# What happens to fluorine uniformity on a 300 mm wafer when I change one thing under the showerhead?

I etch a silicon wafer of diameter 300 mm with fluorine atoms in an inert carrier gas. A showerhead as wide as the wafer injects the gas uniformly, and the gas leaves radially at the rim. My model assumes an injection velocity $v$ = 0.5 m/s (volume flow per unit showerhead area), a wafer loss velocity $k$ = 1.0 m/s and a gap $H$ = 5 mm.

Starting from this state each time, what happens to the fluorine concentration and its uniformity if I

1. double $k$,
2. double $v$ with the same feed concentration $c_0$,
3. double $v$ by adding carrier gas, with the fluorine supply $vc_0$ unchanged,
4. halve the gap,
5. close all holes beyond a radius $a$ = 120 mm, keeping $v$ in the open ones?

## Answer

Changes 1–4 leave the wafer uniform. Change 5 starves the edge.

**Premises.** The fluorine is dilute and the gas density constant, so etching does not alter the volume flow. Concentration $c$ is uniform across the gap, radial diffusion is neglected, and fluorine atoms are lost at the wafer alone, with flux $J=kc$. The showerhead supplies $vc_0$ atoms per unit area and time.

### Reasoning first

Suppose $c$ is the same at every radius. Each unit area receives a gas volume $v$ per unit time, so the radial flow must carry away an extra volume $v$, and with it $vc$ atoms. The wafer takes another $kc$. Supply and removal balance when

$$vc_0=(v+k)c .$$

Radius does not appear: fresh feed makes up for both outflow and consumption at each place. The signs follow.

1. A larger $k$ lowers $c$. The flux $J=kc$ still rises, but by less than a factor of two, because the wafer depletes its own supply.
2. More feed at the same $c_0$ raises $c$.
3. Extra carrier brings no more fluorine but sweeps it out faster, so $c$ falls.
4. The gap is absent from the balance, so the steady $c$ stays put.
5. Beyond $a$ the wafer still consumes fluorine but nothing replaces it, so $c$ falls outwards. Inside $a$ nothing changes, since the flow carries no information inwards.

### Now the calculation

Let $u(r)$ be the gap-averaged radial velocity. The gas injected inside radius $r$ must cross the cylinder there:

$$2\pi rHu=\pi r^2v\quad\Rightarrow\quad u=\frac{vr}{2H}.$$

The steady fluorine balance is

$$\frac1r\frac{d}{dr}(rHuc)=vc_0-kc ,$$

and inserting $u$ gives

$$\frac{vr}{2}\frac{dc}{dr}=vc_0-(v+k)c .$$

Its general solution is

$$c(r)=\frac{c_0v}{v+k}+A\,r^{-2(1+k/v)} .$$

A finite concentration at the centre requires $A=0$. Hence

$$\boxed{c=\frac{c_0v}{v+k}},\qquad J=\frac{c_0kv}{v+k}.$$

With your assumed values, $c/c_0$ = 0.333. The depletion is strong, yet the profile is flat.

**Changes 1–4.** Dividing the new concentration by the old one gives:

| Change | Formula for $c_{\rm new}/c_{\rm old}$ | $c_{\rm new}/c_{\rm old}$ | $J_{\rm new}/J_{\rm old}$ |
|---|---|---|---|
| 1. $k$ doubled | $(v+k)/(v+2k)$ | 0.600 | 1.20 |
| 2. $v$ doubled, $c_0$ fixed | $2(v+k)/(2v+k)$ | 1.50 | 1.50 |
| 3. $v$ doubled, $vc_0$ fixed | $(v+k)/(2v+k)$ | 0.750 | 0.750 |
| 4. $H$ halved | $1$ | 1 | 1 |

If a fixed fraction of the lost atoms ends up in etch product, the last column is also the etch-rate ratio.

The gap does affect the *approach* to steady state. If fluorine is switched on in an established carrier flow, $c$ starts at zero everywhere and stays uniform while it rises:

$$H\frac{dc}{dt}=vc_0-(v+k)c .$$

The time constant is therefore $\tau=H/(v+k)$. Halving the gap shortens it from 3.33 ms to 1.67 ms.

**Change 5.** For $r>a$ the volume flow no longer grows, so $rHu=va^2/2$. With no feed term,

$$\frac{va^2}{2r}\frac{dc}{dr}=-kc .$$

Matching $c$ at $r=a$ gives

$$c(r)=\frac{c_0v}{v+k}\exp\!\left[-\frac kv\left(\frac{r^2}{a^2}-1\right)\right].$$

At the wafer edge, $r=R$ = 150 mm, the concentration is 0.325 times its value at the centre. Since $k$ is the same everywhere, the local flux $J$ falls by the same factor.

Can more flow through the remaining holes repair this? Doubling $v$ halves the exponent, so the edge-to-centre ratio becomes the square root of its former value, 0.570. The edge improves, but for any finite $v$ and nonzero $k$ the ratio stays below one. Within this model, reopening the outer holes at the same $v$ restores the flat profile.

The concentration stays flat out to $r=a$ and then falls towards the wafer edge, less steeply when $v$ is doubled. The curves show $c(r)$ divided by its value at the centre with the outer holes closed, for $v$ = 0.5 m/s and 1.0 m/s, with $k$ = 1.0 m/s and $a$ = 120 mm held fixed. The horizontal line is the profile with all holes open.

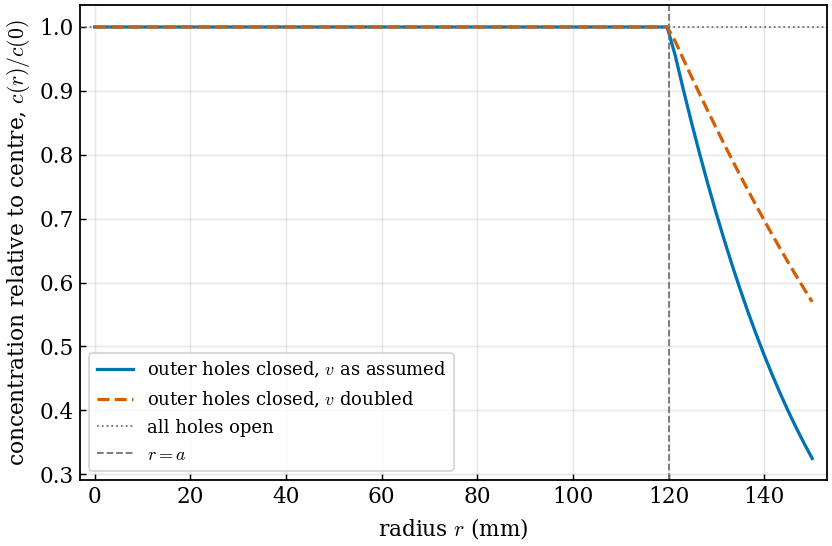

